# Phase shifts from the levels of a box

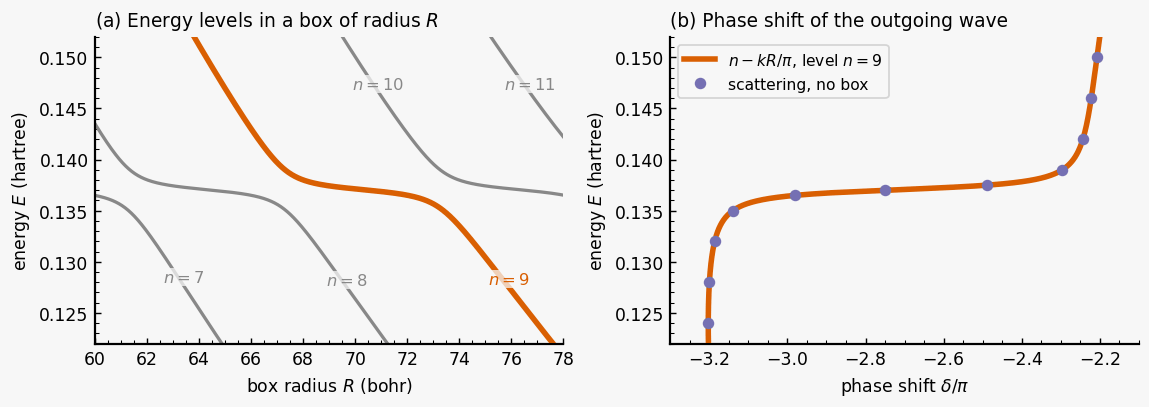

An electron moves in a model potential: a repulsive barrier around a central hollow, peaking 10 bohr from the centre. We consider only s waves. In panel (a), a hard wall at radius $R$ makes the energies discrete. Without the wall, every positive energy $E$ is allowed, and the potential shows itself in the phase shift $\delta$ of the distant wave, $\sin(kr+\delta)$, where $k=\sqrt{2E}$ in atomic units.

At the radii drawn, the potential is already negligible at the wall. The distant form therefore holds there, and the wave must vanish:

$$kR+\delta=n\pi .$$

Here $n$ numbers the levels from the lowest upwards. Each point on a level curve thus gives a phase shift.

Take $E=0.125$ hartree, where $k=0.500$ bohr⁻¹. The orange curve reaches this energy at $R\approx76.7$ bohr, so

$$\frac{\delta}{\pi}=9-\frac{0.500\times76.7}{\pi}\approx-3.2 .$$

This is where the lower branch in panel (b) stands. The dots there come from integrating the wave outward with no wall at all.

Now read $R$ from the orange curve at $0.145$ hartree, where $k=0.539$ bohr⁻¹, and repeat the sum. The phase has grown by almost $\pi$: the distant wave has been drawn inward by nearly half a wavelength. Panel (b) shows at which energy most of this happens, and at that same height the orange level in panel (a) runs almost flat.

The two features are one. Differentiating the wall condition at fixed $n$, with $dk/dE=1/k$, gives

$$\frac{dE}{dR}=-\frac{k}{R/k+d\delta/dE}.$$

Where $\delta$ climbs rapidly with energy, the denominator is large and the level hardly responds to the wall. The electron is then mostly behind the barrier, with little amplitude near $R$. This is a resonance: in the box, a level that almost stands still; in scattering, a rapid rise of the phase.